# Rank-one convexity of simple energies, and a Birch–Murnaghan oxide in expansion

**Conventions.** $F$ is a real $3\times3$ deformation gradient with $J=\det F>0$, and $W(F)$ is a finite energy per reference volume. The vectors $e_i$ are orthonormal, $|F|^2=\mathrm{tr}\,F^TF$, and $\mathrm{cof}\,F=J\,F^{-T}$.

- $W$ is *rank-one convex* if $t\mapsto W(F+t\,a\otimes n)$ is convex for all $F$, $a$, $n$, on the $t$ for which the determinant is positive.
- $W$ is *polyconvex* if $W(F)=g(F,\mathrm{cof}\,F,\det F)$ with $g(A,B,\delta)$ jointly convex for all matrices $A$, $B$ and all $\delta>0$.

Pressure is positive in compression.

## Problem 1. Does polyconvexity imply rank-one convexity?

**Solution.** I look at how the arguments of $g$ move along $F_t=F+t\,a\otimes n$. The entries of $\mathrm{cof}\,F_t$ are, up to sign, $2\times2$ minors. The $t^2$ coefficient of such a minor is a $2\times2$ minor of $a\otimes n$, which vanishes because $a\otimes n$ has rank at most one. In $\det F_t$, the coefficients of $t^2$ and $t^3$ are built from the $2\times2$ minors and the determinant of $a\otimes n$, so they vanish too:

$$\det F_t=\det F+t\,a\cdot(\mathrm{cof}\,F)\,n .$$

All three arguments of $g$ are therefore affine in $t$. The condition $\det F_t>0$ selects an interval, and a convex function of an affine argument is convex there. Hence

$$\text{polyconvex}\;\Rightarrow\;\text{rank-one convex}.$$

## Problem 2. When does $W=h(\det F)$ have these properties?

**Solution.** If $h$ is convex on $(0,\infty)$, I choose $g(A,B,\delta)=h(\delta)$. This $g$ is convex, so $W$ is polyconvex, and by Problem 1 it is rank-one convex.

Conversely, let $W$ be rank-one convex. The matrices $\mathrm{diag}(s,1,1)=I+(s-1)\,e_1\otimes e_1$ form a rank-one line with determinant $s$. On it $W=h(s)$, so $h$ must be convex. The circle closes:

$$h\ \text{convex}\iff h(\det F)\ \text{polyconvex}\iff h(\det F)\ \text{rank-one convex}.$$

The converse used nothing but uniaxial strain. That gives me a cheap necessary test for any other energy: $w(s)=W(\mathrm{diag}(s,1,1))$ has to be convex.

## Problem 3. What does the uniaxial test say about two quadratic energies?

Take Lamé constants $\lambda$, $\mu$ with $\mu>0$ and $M=\lambda+2\mu>0$. The energies are

- St Venant–Kirchhoff: $W=\tfrac{\lambda}{2}(\mathrm{tr}\,E)^2+\mu\,\mathrm{tr}\,E^2$, with $E=\tfrac12(F^TF-I)$;
- quadratic Hencky: $W=\tfrac{\lambda}{2}(\mathrm{tr}\ln U)^2+\mu\,\mathrm{tr}(\ln U)^2$, with $U=\sqrt{F^TF}$.

**Solution, St Venant–Kirchhoff.** In uniaxial strain the single nonzero component of $E$ is $(s^2-1)/2$, so

$$w=\frac M8(s^2-1)^2,\qquad w''=\frac M2(3s^2-1).$$

Convexity fails for $s<1/\sqrt3$, that is, below a stretch of 0.577.

Is this the first failure on the way down from $s=1$? I check a transverse direction by adding $\gamma\,e_2\otimes e_1$ to $\mathrm{diag}(s,1,1)$. Then $E_{11}=(s^2-1+\gamma^2)/2$ and $E_{12}=\gamma/2$, which gives

$$W=\frac M8(s^2-1+\gamma^2)^2+\frac{\mu}{2}\gamma^2,\qquad \left.\frac{\partial^2W}{\partial\gamma^2}\right|_{\gamma=0}=\frac M2(s^2-1)+\mu .$$

This is negative for $s^2<\lambda/(\lambda+2\mu)$. The bound exceeds $1/3$ when $\lambda>\mu$, and then the shear direction fails before the longitudinal one. For $\lambda=2\mu$ it does so at $s=1/\sqrt2$. So in uniaxial compression, rank-one convexity is lost at stretch $1/\sqrt3$ *at the latest*.

**Solution, Hencky.** Now $\ln U=\mathrm{diag}(\ln s,0,0)$, and

$$w=\frac M2(\ln s)^2,\qquad w''=M\,\frac{1-\ln s}{s^2}.$$

Convexity fails for $s>e$, that is, above a stretch of 2.72. I have tested one direction here, so again this is the stretch at which rank-one convexity is lost at the latest, this time in extension.

## Problem 4. Where does the Birch–Murnaghan volumetric energy of MgO fail?

I model MgO by the second-order Birch–Murnaghan energy, with $J$ the volume relative to the pressure-free volume:

$$h(J)=\frac{9B_0}{8}\left(J^{-2/3}-1\right)^2 .$$

For a cubic crystal $B_0=(C_{11}+2C_{12})/3$. The values compiled by Råsander (2015), temperature not stated, are $C_{11}=$ 306 GPa and $C_{12}=$ 95 GPa. They give $B_0=$ 165 GPa.

**Solution.** Differentiating,

$$P=-h'=\frac{3B_0}{2}\left(J^{-7/3}-J^{-5/3}\right),\qquad h''=\frac{B_0}{2}\left(7J^{-10/3}-5J^{-8/3}\right).$$

At $J=1$ the curvature is $B_0$, as it should be. It is positive for $J<J_c$ and negative for $J>J_c$, where

$$J_c=\left(\frac75\right)^{3/2}.$$

So $h$ is not convex on $(0,\infty)$, and by Problem 2 the energy $h(\det F)$ is neither polyconvex nor rank-one convex. The failure sets in at $J_c=$ 1.66. In uniaxial strain this number is also the stretch; in uniform dilation the linear stretch is $\sqrt{7/5}=$ 1.18.

The tangent bulk modulus is $-J\,dP/dJ=J\,h''$, so it vanishes at the same volume. There the pressure reaches its minimum,

$$P_c=-\frac{3B_0}{7}\left(\frac57\right)^{5/2},$$

which is −30.6 GPa in this model.

I can display the failure directly. The gradients $\mathrm{diag}(s,1,1)$ with $s=$ 1.7 and $s=$ 2.3 differ by a rank-one matrix, and their mean has $s=$ 2.00. The energy at the mean is 25.5 GPa, while the mean of the two energies is 25.1 GPa. The mixture is lower, which rank-one convexity forbids.

## Problem 5. Does a shear energy repair the failure?

I keep the same pressure–volume curve and add an isotropic shear term with modulus $\mu>0$:

$$W=\frac{\mu}{2}\left(|F|^2-3J^{2/3}\right)+h(J).$$

For $F=J^{1/3}I$ the bracket vanishes, so uniform dilation still costs $h(J)$. For which $\mu$ is $W$ rank-one convex?

**Solution.** I regroup the terms that depend on $J$ alone:

$$W=\frac\mu2|F|^2+k(J),\qquad k(J)=h(J)-\frac{3\mu}{2}J^{2/3}.$$

*If $k$ is convex*, then $g(A,B,\delta)=\tfrac\mu2|A|^2+k(\delta)$ is convex, and $W$ is polyconvex.

*If $k''(J)<0$ at some $J$*, I take $F=\mathrm{diag}(J/L^2,L,L)$, which has determinant $J$, and move along $e_1\otimes e_1$. The determinant becomes $J+tL^2$, and the second derivative of $W$ at $t=0$ is $\mu+L^4k''(J)$. For large enough $L$ it is negative, so $W$ is not rank-one convex.

Both properties therefore hold exactly when $k$ is convex. With $y=J^{-2/3}$,

$$J^{4/3}k''=\frac\mu3+\frac{B_0}{2}\,y^2(7y-5).$$

The last term is smallest where $21y^2=10y$, at $y=10/21$. There $5-7y=5/3$, and the condition for all $J$ becomes

$$\mu\ \ge\ \mu_c=\frac52\left(\frac{10}{21}\right)^2B_0 .$$

For the model oxide $\mu_c=$ 93.7 GPa. The cubic crystal has two shear moduli. With $C_{44}=$ 157 GPa from the same compilation, they are $C_{44}$ itself and $(C_{11}-C_{12})/2=$ 106 GPa. I give the isotropic model the smaller one. It exceeds $\mu_c$, so the combined energy is polyconvex, and by Problem 1 rank-one convex, at every $J>0$.

Without shear energy the curve crosses zero at $J_c$ and stays negative beyond it; at $\mu=\mu_c$ it only touches zero, and with the smaller shear modulus of the crystal it stays above. Plotted is $J^{4/3}k''$, which has the sign of $k''$, against $J$ for these three values of $\mu$, with $B_0=$ 165 GPa held fixed.

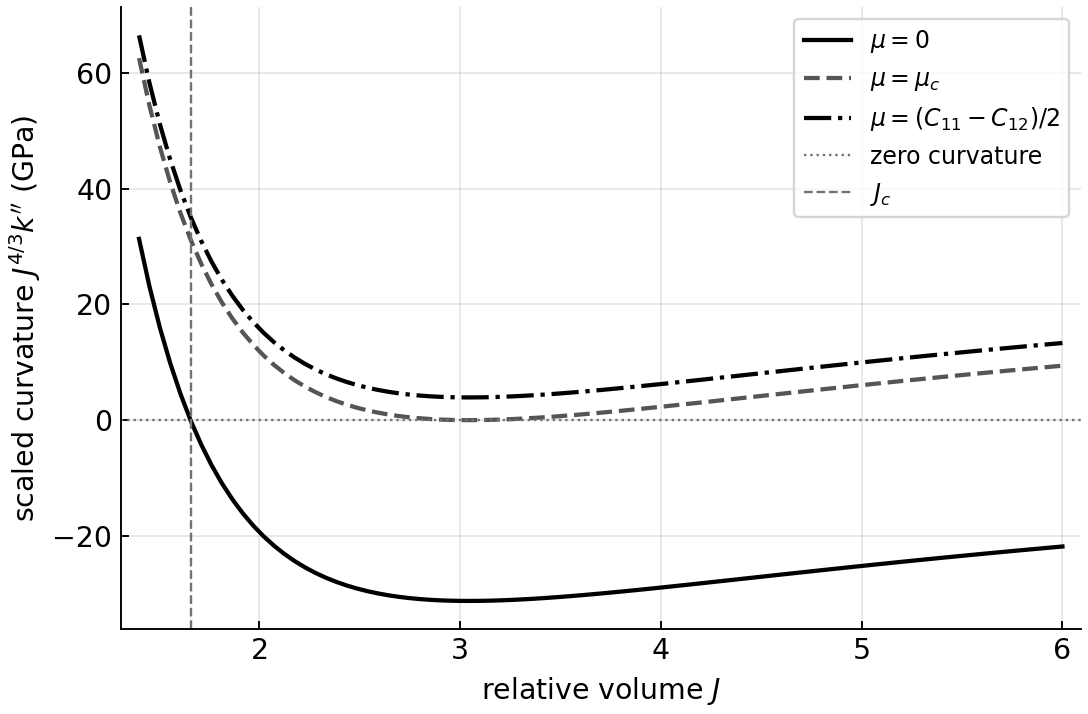

Yet its tangent bulk modulus in uniform dilation is still $J\,h''$, negative beyond $J_c$. The two statements agree because $I$ has rank three: uniform dilation does not follow a rank-one line.

**Result.** The Birch–Murnaghan energy taken as $h(\det F)$ loses rank-one convexity in expansion at $J_c=(7/5)^{3/2}$. With the shear term added, the same pressure–volume curve belongs to a polyconvex energy if and only if $\mu\ge\mu_c$.